# Appendix. Unimolecular decay through two phase-space bottlenecks

The dynamics is classical, with two degrees of freedom and a fixed total energy. A Poincaré section with canonical coordinates $(x,P)$ carries an invertible, area-preserving map $\Phi$. One application of $\Phi$ is called a return and is taken to last the same time $\tau$ for every trajectory.

Three nested boundaries, each enclosing a finite area, divide the section. The innermost is invariant under $\Phi$ and encloses a core that takes no part in the reaction. The second is the intramolecular barrier. The outermost is the separatrix, which divides the complex from its fragments. Region 1, of area $A_1$, lies between the core and the barrier. Region 2, of area $A_2$, lies between the barrier and the separatrix. We write

$$A=A_1+A_2,\qquad w_1=\frac{A_1}{A},\qquad w_2=\frac{A_2}{A}.$$

The kinetics rests on three premises.

- **(i)** No point crosses both the barrier and the separatrix in one return.
- **(ii)** The outside of the separatrix is initially empty, and a trajectory that has left does not come back.
- **(iii)** Before each return, the population of each region is spread uniformly over that region.

## Problem 1. The flux through a boundary

Show that in one return each boundary is crossed by equal areas in the two directions.

**Solution.** Let $B$ be the set enclosed by the boundary, and let $|B|$ denote its area. The points that will be inside after one return form the set $\Phi^{-1}B$. The points that leave therefore form $B\setminus\Phi^{-1}B$, and those that enter form $\Phi^{-1}B\setminus B$. Area preservation gives $|\Phi^{-1}B|=|B|$. Subtracting the area of the intersection $B\cap\Phi^{-1}B$ from both sides leaves

$$|B\setminus\Phi^{-1}B|=|\Phi^{-1}B\setminus B|\equiv F. \tag{1}$$

The two sets are the outgoing and incoming lobes of a turnstile, and their common area $F$ is the flux per return.

The core is invariant, so its boundary has no flux. By premise (i), the barrier exchanges an area $F_1$ between regions 1 and 2, and the separatrix exchanges an area $F_2$ between region 2 and the outside. Both fluxes are taken to be positive.

## Problem 2. The rate equations

Let $N_1(n)$ and $N_2(n)$ be the populations after $n$ returns. Find their equations of motion, and find the fraction lost per return from a population that is uniform over both regions together.

**Solution.** By premise (iii) the density in region $i$ is $N_i/A_i$, and a lobe carries its area times the density of the region that it leaves. By premise (ii) the incoming lobe of the separatrix carries nothing. The transition probabilities per return are thus

$$k_{12}=\frac{F_1}{A_1},\qquad k_{21}=\frac{F_1}{A_2},\qquad k_2=\frac{F_2}{A_2}, \tag{2}$$

for passage from 1 to 2, passage from 2 to 1, and escape from 2. With the column vector $\mathbf N=(N_1,N_2)^{\mathsf T}$, the balance of gains and losses reads

$$\mathbf N(n+1)=(\mathbf 1-\mathsf K)\,\mathbf N(n),\qquad \mathsf K=\begin{pmatrix}k_{12}&-k_{21}\\-k_{12}&k_{21}+k_2\end{pmatrix}. \tag{3}$$

From here on the fluxes are restricted by the condition $\sigma\equiv k_{12}+k_{21}+k_2<1$, under which all entries of $\mathbf 1-\mathsf K$ are positive.

The equality of the two barrier lobes gives the detailed-balance relation $A_1k_{12}=A_2k_{21}$, which is equivalent to

$$k_{12}=w_2\,(k_{12}+k_{21}). \tag{4}$$

A population that is uniform over both regions has the fraction $w_2$ in region 2. In the next return it loses the fraction

$$s_0=w_2k_2=\frac{F_2}{A_1+A_2}. \tag{5}$$

This is the statistical rate per return: the flux through the separatrix divided by the whole reactive area.

## Problem 3. Biexponential decay

Find the survival probability $S(n)=N_1(n)+N_2(n)$ for initial populations $p_1$ and $p_2$ with $p_1+p_2=1$.

**Solution.** The matrix $\mathsf K$ has trace $\sigma$ and determinant $k_{12}(k_{21}+k_2)-k_{12}k_{21}=k_{12}k_2$. Its eigenvalues are the roots of

$$Q(s)=s^2-(k_{12}+k_{21}+k_2)\,s+k_{12}k_2=0, \tag{6}$$

namely

$$s_\pm=\tfrac12\left(\sigma\pm\sqrt{\sigma^2-4k_{12}k_2}\right). \tag{7}$$

The parabola $Q$ opens upward, with $Q(0)=k_{12}k_2>0$ and $Q(k_{12})=-k_{12}k_{21}<0$. The roots are therefore real, distinct and positive. Their sum is $\sigma<1$, so

$$0<s_-<k_{12}<s_+<1. \tag{8}$$

Since the eigenvalues are distinct, the initial vector can be expanded in the two eigenvectors. Each return multiplies these components by $1-s_-$ and $1-s_+$. At the times $t=n\tau$,

$$S=C_-(1-s_-)^n+C_+(1-s_+)^n=C_-e^{-\kappa_-t}+C_+e^{-\kappa_+t}, \tag{9}$$

where the rate constants per unit time are

$$\kappa_\pm=-\frac{\ln(1-s_\pm)}{\tau}. \tag{10}$$

To first order in $s_\pm$ they equal $s_\pm/\tau$.

Two conditions fix the amplitudes. The first is $S(0)=1$. Adding the rows of Eq. (3) gives the second, $S(1)=1-k_2p_2$. Hence $C_-+C_+=1$ and $C_-s_-+C_+s_+=k_2p_2$, with the solution

$$C_-=\frac{s_+-k_2p_2}{s_+-s_-},\qquad C_+=\frac{k_2p_2-s_-}{s_+-s_-}. \tag{11}$$

Equations (2), (6) and (9) constitute the Davis–Gray two-bottleneck kinetics. The areas and fluxes determine the two rates, and the preparation enters through the amplitudes. A start in region 1 has $p_2=0$, so $C_+$ is negative and $S(1)=S(0)$: region 2 must be filled before anything escapes.

## Problem 4. Mean lifetime and bounds on the slow root

Express the mean number of returns before escape through the areas and fluxes. Use the result to bound $s_-$ from both sides.

**Solution.** The probability of escape at return $n$ is $S(n-1)-S(n)$. Summation by parts turns the mean into a sum over $S$:

$$\bar n=\sum_{n=1}^\infty n\,[S(n-1)-S(n)]=\sum_{n=0}^\infty S(n).$$

By Eq. (8) the geometric series in $\mathbf 1-\mathsf K$ converges, and its sum is

$$\mathsf K^{-1}=\frac{1}{k_{12}k_2}\begin{pmatrix}k_{21}+k_2&k_{21}\\k_{12}&k_{12}\end{pmatrix}.$$

The sum of column $i$ is the mean lifetime $\bar n_i$ for a start in region $i$. Equations (4) and (5) give $\bar n_2=(k_{12}+k_{21})/(k_{12}k_2)=1/s_0$. The first column sum exceeds the second by $1/k_{12}$, so $\bar n_1=1/s_0+1/k_{12}$. For a general preparation,

$$\bar n=\frac{A_1+A_2}{F_2}+p_1\frac{A_1}{F_1}. \tag{12}$$

The barrier thus adds $A_1/F_1$ returns to the mean lifetime of the population that starts behind it.

The sum and the product of the roots give

$$\frac1{s_-}+\frac1{s_+}=\frac{\sigma}{k_{12}k_2}=\bar n_1,$$

and therefore $1/s_-<\bar n_1$. For the opposite bound, use Eq. (4) to write the polynomial as

$$Q(s)=(k_{12}+k_{21})(s_0-s)-s\,(k_2-s). \tag{13}$$

Then $Q(s_0)=-w_1w_2k_2^2<0$, so that $s_-<s_0<s_+$. Together with $s_-<k_{12}$ this yields

$$\max\left(\frac{A}{F_2},\frac{A_1}{F_1}\right)<\frac1{s_-}<\frac{A}{F_2}+\frac{A_1}{F_1}. \tag{14}$$

The slow root lies below the statistical rate for every finite barrier flux. For a uniform start, $k_2p_2=s_0$ lies between the roots, and both amplitudes in Eq. (11) are positive.

## Problem 5. Fast exchange and a tight inner bottleneck

Find the parameter that controls the slow root. At fixed areas, obtain both limits of $s_-$ with their first corrections, and the corresponding amplitudes.

**Solution.** Define the ratio of the two times in Eq. (14),

$$\chi=\frac{A_1/F_1}{A/F_2}=\frac{s_0}{k_{12}}=w_1\frac{F_2}{F_1}.$$

The bounds then imply

$$\frac1{1+\chi}<\frac{s_-}{s_0}<1,\qquad \frac{\chi}{1+\chi}<\frac{s_-}{k_{12}}<1. \tag{15}$$

Consequently $s_-/s_0\to1$ as $\chi\to0$, and $s_-/k_{12}\to1$ as $\chi\to\infty$.

*Fast exchange, $F_2/F_1\to0$.* By Eq. (13) a root satisfies $s_0-s=s(k_2-s)/(k_{12}+k_{21})$. Insert the leading value $s=s_0$ on the right, and use $k_2-s_0=w_1k_2$ and $k_{12}+k_{21}=F_1A/(A_1A_2)$. The result is

$$s_-=\frac{F_2}{A_1+A_2}\left[1-w_1^2\,\frac{F_2}{F_1}+O\!\left(\frac{F_2^2}{F_1^2}\right)\right]. \tag{16}$$

The fast root $s_+=\sigma-s_-$ has the leading value $k_{12}+k_{21}$, the rate at which the two densities equalize. Since $k_2/s_+\to0$, Eq. (11) gives $C_-\to1$ for every preparation. The decay becomes a single exponential with the statistical rate.

*Tight inner bottleneck, $F_1/F_2\to0$.* The polynomial can also be written as $Q(s)=(k_{12}-s)(k_2-s)-k_{21}s$, so a root satisfies $k_{12}-s=k_{21}s/(k_2-s)$. Insert $s=k_{12}$ on the right, and use $k_{12}/k_2\to0$ and $k_{21}/k_2=F_1/F_2$. This gives

$$s_-=\frac{F_1}{A_1}\left[1-\frac{F_1}{F_2}+O\!\left(\frac{F_1^2}{F_2^2}\right)\right]. \tag{17}$$

Now $s_+/k_2\to1$, and Eq. (11) gives $C_-\to p_1$ and $C_+\to p_2$. The population that starts in region 2 escapes at the rate $k_2$. The population that starts in region 1 escapes at the rate $k_{12}$, which does not contain the separatrix flux.

## Problem 6. A two-mode model of N₂–Cl₂ and its areas

Treat N₂ as a structureless particle and keep two modes. The Cl₂ stretch is harmonic, with action $I$, angle $\theta$ and angular frequency $\omega$. The intermolecular stretch has displacement $x$, momentum $P$ and the reduced mass $\mu$ of the two molecules. The model Hamiltonian is

$$H=\omega I+H_x,\qquad H_x=\frac{P^2}{2\mu}+D\,(y^2-2y)+\epsilon Dy^2\cos\theta,\qquad y=e^{-ax}. \tag{18}$$

Here $D$ and $a$ are the depth and the range parameter of a Morse well. The constant $\epsilon$, with $0<\epsilon<1$, measures the modulation of its repulsive wall by the Cl₂ vibration. The total energy is taken high enough for $I$ to stay positive. Find the return map, the uncoupled orbits, and the areas $A_1$ and $A_2$ to zeroth order in $\epsilon$.

**Solution.** Hamilton's equations give $\dot\theta=\omega$, so the section $\theta=0$ is reached at intervals $\tau=2\pi/\omega$. The map $\Phi$ is the flow of the time-periodic Hamiltonian $H_x$ over one period, and it preserves area by Liouville's theorem.

For $\epsilon=0$, write the intermolecular energy as $E=-D\nu^2$ with $0<\nu<1$, and define

$$\omega_0=a\sqrt{\frac{2D}{\mu}},\qquad \Omega=\frac{\omega}{\omega_0},\qquad r=\sqrt{1-\nu^2}.$$

In the variable $z=1/y$, energy conservation reads $\dot z^2=\omega_0^2(2z-1-\nu^2z^2)$. Substitution shows that $z=(1-r\cos\nu\omega_0t)/\nu^2$ solves this equation, with the inner turning point at $t=0$. The bound orbit and its limit for $\nu\to0$ are therefore

$$y_\nu(t)=\frac{\nu^2}{1-r\cos\nu\omega_0t},\qquad y_0(t)=\frac{2}{1+\omega_0^2t^2}. \tag{19}$$

The period is $t_\nu=2\pi/(\nu\omega_0)$. The enclosed area $\mathcal A$ obeys $d\mathcal A/dE=t_\nu$ and vanishes at $\nu=1$. With $dE=-2D\nu\,d\nu$, integration gives

$$\mathcal A(\nu)=A_0(1-\nu),\qquad A_0=\frac{4\pi D}{\omega_0}.$$

The separatrix has $\nu=0$. We place the barrier at a resonance where Cl₂ completes an integer number $m>\Omega$ of vibrations per intermolecular period, so that $\nu_1=\Omega/m$. The invariant boundary of the core is assumed to lie at a value $\nu_c$ between $\nu_1$ and 1. Differences of $\mathcal A$ then give

$$A_1=A_0(\nu_c-\nu_1),\qquad A_2=A_0\nu_1. \tag{20}$$

## Problem 7. The two fluxes of the model

Calculate $F_1$ and $F_2$ to first order in $\epsilon$.

**Solution.** The boundaries must first be defined in the presence of the coupling. Between two successive inner turning points, label a trajectory by the value $E$ of $H_x$ at the intervening outer turning point. On an unbound stretch, use the value at $x\to\infty$. The barrier is the boundary $E=-D\nu_1^2$, and the separatrix is the boundary $E=0$. For $\epsilon\to0$ these reduce to the curves of Problem 6.

The label changes at each inner turning point. Let that point be passed at $t=0$ with the Cl₂ phase $\theta_0$. Along the trajectory,

$$\frac{dH_x}{dt}=\frac{\partial H_x}{\partial t}=-\epsilon D\omega\,y^2\sin(\omega t+\theta_0).$$

To first order in $\epsilon$ we integrate along the uncoupled orbit. Since $y_\nu$ is even in $t$, the term in $\sin\omega t$ drops out, and the label changes by

$$\Delta E=-\epsilon D\omega J\sin\theta_0,\qquad J=\int_{-t_\nu/2}^{t_\nu/2}y_\nu^2\cos\omega t\;dt.$$

By the invariance of the Poincaré–Cartan integral, the flow carries the area element $dx\,dP$ of the section into $dE\,dt$ on the surfaces where the label is read. The trajectories that cross a given level upward fill a strip of height $\Delta E$ at those phases for which $\Delta E>0$. During one return $\theta_0$ covers $2\pi$, with $dt=d\theta_0/\omega$. Hence

$$F=\int_0^{2\pi}\max(\Delta E,0)\,\frac{d\theta_0}{\omega}=2\epsilon D\,|J|. \tag{21}$$

On the separatrix, put $u=\omega_0t$ and close the contour around the double pole at $u=i$:

$$J_2=\frac1{\omega_0}\int_{-\infty}^{\infty}\frac{4e^{i\Omega u}}{(1+u^2)^2}\,du=\frac{2\pi}{\omega_0}(1+\Omega)\,e^{-\Omega}.$$

On the barrier, put $\varphi=\nu_1\omega_0t$, so that $\omega t=m\varphi$ and

$$J_1=\frac{\nu_1^3}{\omega_0}\int_{-\pi}^{\pi}\frac{\cos m\varphi\;d\varphi}{(1-r\cos\varphi)^2},$$

with $r$ taken at $\nu_1$. The Fourier series of the Poisson kernel gives, for $b>r$,

$$\int_{-\pi}^{\pi}\frac{\cos m\varphi\;d\varphi}{b-r\cos\varphi}=\frac{2\pi}{\sqrt{b^2-r^2}}\left(\frac{r}{b+\sqrt{b^2-r^2}}\right)^m.$$

Applying $-\partial/\partial b$ at $b=1$ yields the integral in $J_1$ as $2\pi(1+m\nu_1)\nu_1^{-3}[r/(1+\nu_1)]^m$. Now $m\nu_1=\Omega$ and $r/(1+\nu_1)=e^{-\operatorname{artanh}\nu_1}$. Equation (21) therefore gives

$$F_1=\epsilon A_0(1+\Omega)\,e^{-m\operatorname{artanh}\nu_1},\qquad F_2=\epsilon A_0(1+\Omega)\,e^{-\Omega}. \tag{22}$$

At this order the ratio $F_1/F_2=\exp[-m(\operatorname{artanh}\nu_1-\nu_1)]$ is independent of the coupling. It is less than one, because $\operatorname{artanh}\nu_1>\nu_1$.

## Problem 8. Decay of the model N₂–Cl₂ complex

The masses are 28 amu for N₂ and 70 amu for Cl₂. The following parameters are assumed, so the results are those of the model; $h$ is Planck's constant and $c$ the speed of light.

| Assumed parameter | Value |
|---|---|
| Cl₂ wavenumber $\omega/2\pi c$ | 550 cm⁻¹ |
| Well depth $D/hc$ | 300 cm⁻¹ |
| Range parameter $a$ | 2 Å⁻¹ |
| Coupling $\epsilon$ | 0.3 |
| Resonance order $m$ | 20 |
| Core boundary $\nu_c$ | 0.6 |

Adopt premises (i)–(iii), the zeroth-order areas of Eq. (20) and the first-order fluxes of Eq. (22). Find the decay of a population that is initially uniform over both regions. Then replace $F_1$ by $gF_1$, with the assumed factors $g$ = 0.01 and $g$ = 100, keeping the areas and $F_2$ fixed.

**Solution.** The reduced mass is 20 amu, which gives $\omega_0/2\pi c$ = 63.6 cm⁻¹ and $\Omega$ = 8.65. One return lasts 60.6 fs. The barrier lies at $\nu_1$ = 0.432, which is 56.1 cm⁻¹ below the dissociation threshold. With $h$ as the unit of area, the section has these properties:

| | Region 1 and barrier | Region 2 and separatrix |
|---|---|---|
| $A_i/h$ | 1.58 | 4.08 |
| $w_i$ | 0.279 | 0.721 |
| $F_i/h$ | 0.00261 | 0.00480 |

Equation (2) gives $k_{12}$ = 0.00165, $k_{21}$ = 6.40 × 10⁻⁴ and $k_2$ = 0.00118 per return, so the condition $\sigma<1$ is met. The roots are $s_-$ = 7.02 × 10⁻⁴ and $s_+$ = 0.00276, and the statistical rate is $s_0$ = 8.47 × 10⁻⁴. Equation (14) confines $1/s_-$ between 1180 and 1786 returns, and its value is 1424.

For the uniform start, $p_i=w_i$. The survival probability of Eq. (9) then has a slow component with amplitude 0.930 and decay time 86.4 ps, and a fast component with amplitude 0.0705 and decay time 21.9 ps. By Eq. (12) the mean lifetime is $\bar n\tau$ = 81.8 ps, compared with the statistical value $\tau/s_0$ = 71.6 ps.

Scaling the barrier flux multiplies $k_{12}$ and $k_{21}$ by $g$, and $\sigma<1$ holds for both assumed factors. Equations (7), (10) and (11) give:

| $g$ | $\chi$ | $s_-/s_0$ | $s_-/k_{12}$ | $1/\kappa_-$ (ps) | $1/\kappa_+$ (ps) | $C_-$ |
|---|---|---|---|---|---|---|
| 0.01 | 51.4 | 0.0194 | 0.995 | 3700 | 51.3 | 0.287 |
| 1 | 0.514 | 0.829 | 0.426 | 86.4 | 21.9 | 0.930 |
| 100 | 0.00514 | 0.999 | 0.00513 | 71.6 | 0.233 | 1.00 |

With the enlarged barrier flux, the slow component carries more than 99 percent of the population, and its root agrees with $F_2/(A_1+A_2)$ to within 1 percent, as in Eq. (16). With the reduced flux, the slow root agrees with $k_{12}$ to within 1 percent, as in Eq. (17). Its amplitude, 0.287, is then within 5 percent of the share $w_1$ = 0.279 that starts behind the barrier, and the statistical rate exceeds the slow root by a factor of 51.6. With the flux of Eq. (22) itself, the model complex lies between the two limits, and its slow root is 83 percent of the statistical rate.

The ratio $s_-/s_0$ is plotted against the factor $g$ on logarithmic axes, together with the bounds of Eq. (15), at fixed areas and fixed $F_2$. At small $g$ the slow root follows $k_{12}$ and grows in proportion to the barrier flux, while at large $g$ it levels off at the statistical rate. These two limits form the upper bound and meet at $\chi=1$, or $g$ = 0.514, so the model complex, with $g=1$, lies in the crossover where both bottlenecks matter.

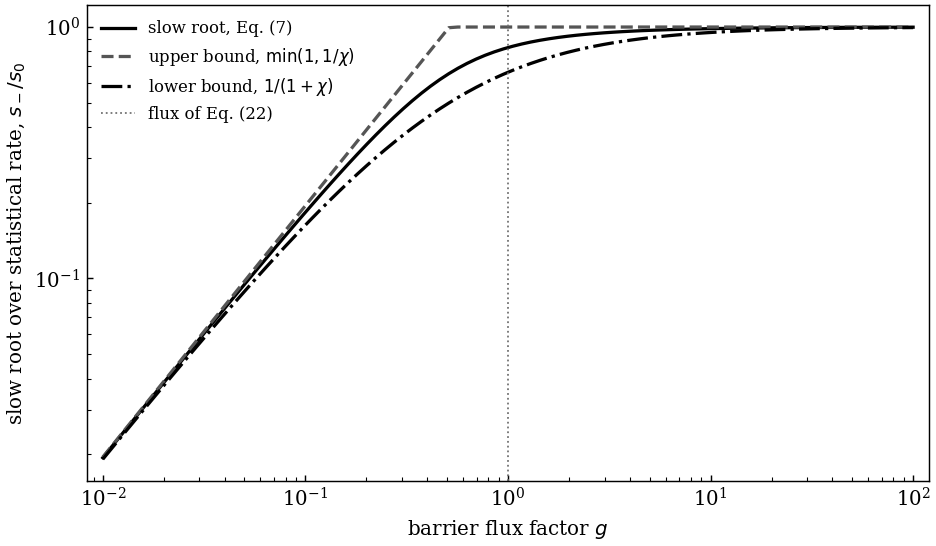

